## Bent-beam thermal actuator: the angle that a frame without bending stiffness gets wrong

**Problem.** A polymer chevron of the SU-8 type with a metal heater consists of two equal straight beams that meet at a rigid apex. Each beam has length $l$ = 200 µm, in-plane width $h$ = 20 µm and out-of-plane thickness $b$. It is clamped at a fixed anchor and inclined by the angle $q$ to the line through the two anchors, the $x$ axis. The apex points towards $+y$. Find the apex displacement $u$ along $+y$ for a temperature rise $\Delta T$ = 10 K, and the angle that makes it largest.

**Premises.** The chevron is a model system with an assumed expansion coefficient $\alpha$ = 5 × 10⁻⁵ K$^{-1}$. The heater sets a uniform $\Delta T$ in both beams and adds neither stiffness nor thermal stress. The anchors keep their distance, and no external force acts on the apex. The beams are linearly elastic Euler–Bernoulli beams with Young's modulus $E$, they bend in the plane, and the theory is linear in $u$. By mirror symmetry about the $y$ axis, the apex neither rotates nor moves along $x$, so each beam is clamped at one end and guided at the other.

### An attempt that is wrong

**The following argument and its answer are wrong.**

1. A free beam would grow by $\alpha\,\Delta T\,l$.
2. An apex displacement $u$ along $y$ has the component $u\sin q$ along the beam, so the beam grows by $u\sin q$.
3. The beam takes up its full thermal growth, so $u\sin q=\alpha\,\Delta T\,l$.
4. Hence
$$u_{\text{wrong}}=\frac{\alpha\,\Delta T\,l}{\sin q}.$$

This expression rises without bound as $q\to0$. The attempt concludes that the best angle is the smallest one that can be drawn. For $q$ = 1° it predicts a displacement of 5.73 µm. **Both conclusions are wrong.**

### The symptom

Set $q=0$. The two beams then form one straight beam between fixed anchors, and a reflection $y\to-y$ leaves both the structure and its heating unchanged. In linear theory a beam with bending stiffness has a single equilibrium. That equilibrium must be its own mirror image, so $u=0$. The attempt gives an infinite displacement instead.

### The faulty line

Line 3 is at fault. If the beam takes up its full thermal growth, its axial force is zero. But the apex displacement also has a component $u\cos q$ across the beam, and this bends a clamped-guided beam. The bending produces a restoring force on the apex, which an axial force must balance. Line 3 therefore holds for a beam without bending stiffness, and the clamped beam has one.

### The mended derivation

**Bending energy.** Let $\xi$ be the coordinate along the beam and $w=u\cos q$ the transverse displacement of its guided end. With zero slope at both ends and no distributed load, the deflection is

$$y_b(\xi)=w\left(\frac{3\xi^2}{l^2}-\frac{2\xi^3}{l^3}\right).$$

With the second moment of area $I=bh^3/12$, the bending energy is

$$\frac{EI}{2}\int_0^l y_b''^{\,2}\,d\xi=\frac{6EI\,w^2}{l^3}=\frac{Ebh^3}{2l^3}\,u^2\cos^2q .$$

**Axial energy.** The elastic part of the elongation is the actual elongation minus the free thermal growth, $u\sin q-\alpha\,\Delta T\,l$. The axial stiffness is $Ebh/l$. The energy of one beam is therefore

$$V(u)=\frac{Ebh}{2l}\left(u\sin q-\alpha\,\Delta T\,l\right)^2+\frac{Ebh^3}{2l^3}\,u^2\cos^2q .$$

**Equilibrium.** Setting $dV/du=0$ and dividing by $Ebh/l$ gives

$$\sin q\left(\alpha\,\Delta T\,l-u\sin q\right)=\frac{h^2}{l^2}\,u\cos^2q .$$

The left side is the push of the compressed beam along $y$, and the right side is the bending force that line 3 left out. Solving for $u$ yields

$$\boxed{u=\frac{\alpha\,\Delta T\,l\,\sin q}{\sin^2q+(h/l)^2\cos^2q}}$$

Young's modulus and the thickness $b$ cancel. As $q\to0$ with $h>0$, the displacement goes to zero, as the symmetry demands. Setting $h=0$ at fixed $q>0$ restores the wrong formula.

**Optimum angle.** Write $s=\sin q$ and $r=h/l$. Then

$$\frac{u}{\alpha\,\Delta T\,l}=\frac{s}{r^2+(1-r^2)s^2},\qquad
\frac{d}{ds}\left(\frac{u}{\alpha\,\Delta T\,l}\right)=\frac{r^2-(1-r^2)s^2}{\left[r^2+(1-r^2)s^2\right]^2}.$$

For $r^2<1/2$ the derivative changes from positive to negative at an angle $q_0$ between 0 and 90°, so the maximum is

$$\sin q_0=\frac{r}{\sqrt{1-r^2}},\qquad
u_{\max}=\frac{\alpha\,\Delta T\,l}{2r\sqrt{1-r^2}} .$$

To leading order in $h/l$ these become $q_0\approx h/l$, in radians, and $u_{\max}\approx\alpha\,\Delta T\,l^2/(2h)$.

For the model chevron, $q_0$ = 5.77° and $u_{\max}$ = 0.5025 µm. The leading-order formula gives 0.5000 µm.

**Check of the linear theory.** The slope of the bent beam adds

$$\frac12\int_0^l y_b'^{\,2}\,d\xi=\frac{3w^2}{5l}$$

to its length, a term of second order in $u$ that the linear theory drops. Under a compressive force $N$ this term lowers the energy by $3Nw^2/(5l)$. Relative to the bending energy $6EIw^2/l^3$, the reduction is $Nl^2/(10EI)$ to first order in $N$. For $u\ge0$ the force obeys $N\le Ebh\,\alpha\,\Delta T$, so the fraction is at most

$$\frac{6\,\alpha\,\Delta T\,l^2}{5h^2},$$

which is 0.060 here. The boxed result rests on setting this fraction to zero.

### The size of the error

Dividing the wrong displacement by the mended one gives

$$\frac{u_{\text{wrong}}}{u}=1+\frac{h^2}{l^2}\cot^2q .$$

For the model chevron:

| $q$ | wrong $u$ (µm) | mended $u$ (µm) | ratio |
|---|---|---|---|
| 1° | 5.73 | 0.169 | 33.8 |
| 5.77° (optimum) | 0.995 | 0.503 | 1.98 |
| 20° | 0.292 | 0.272 | 1.08 |

The attempt's choice of 1° thus overstates the displacement by a factor of 33.8. It also reverses the design decision: going from the optimum angle down to 1° reduces the displacement to 0.337 of its maximum, whereas the wrong formula predicts an increase by a factor of 5.76.

The plot below shows the wrong and the mended displacement against $q$ on logarithmic axes, with $l$ = 200 µm, $h$ = 20 µm, $\Delta T$ = 10 K and $\alpha$ = 5 × 10⁻⁵ K$^{-1}$ held fixed. The two curves nearly merge at large angles, but below the optimum angle the mended displacement falls while the wrong one keeps rising.

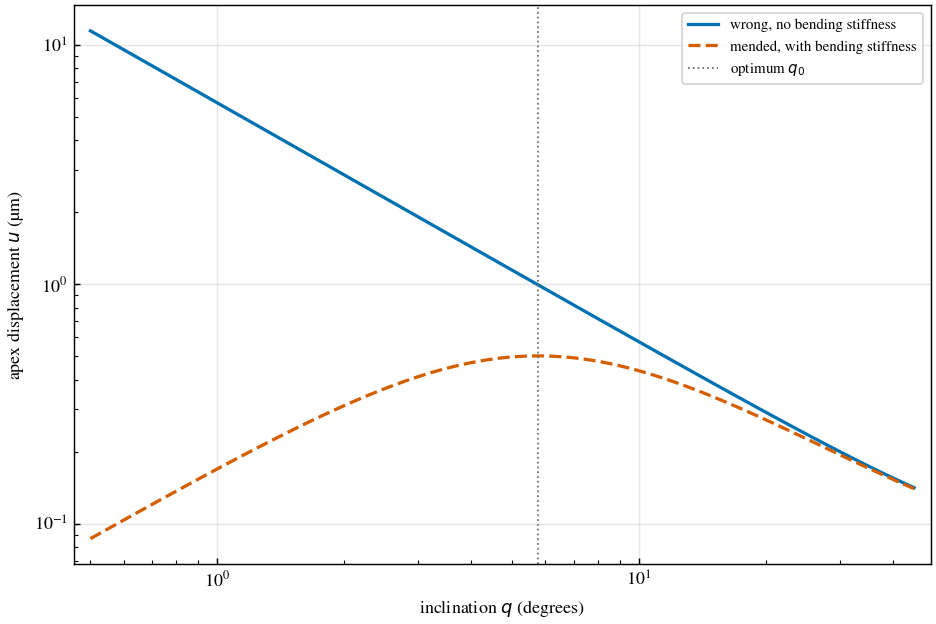

The energy confirms the verdict. At the wrong displacement the axial term of $V$ vanishes, and the bending term gives

$$\frac{V(u_{\text{wrong}})}{V(0)}=\frac{h^2}{l^2}\cot^2q ,$$

which is 32.8 at 1°. The equilibrium is the minimum of $V$, so it cannot lie at an energy above $V(0)$.

Exact geometry does not rescue the attempt. In a pin-jointed frame with beams of length $l(1+\alpha\,\Delta T)$ and fixed half-span $l\cos q$, Pythagoras' theorem gives

$$u_{\text{pin}}=l\left[\sqrt{(1+\alpha\,\Delta T)^2-\cos^2q}-\sin q\right].$$

This stays finite at $q=0$, but at 1° it is 3.73 µm, still 22.0 times the mended value. The missing piece is the bending stiffness.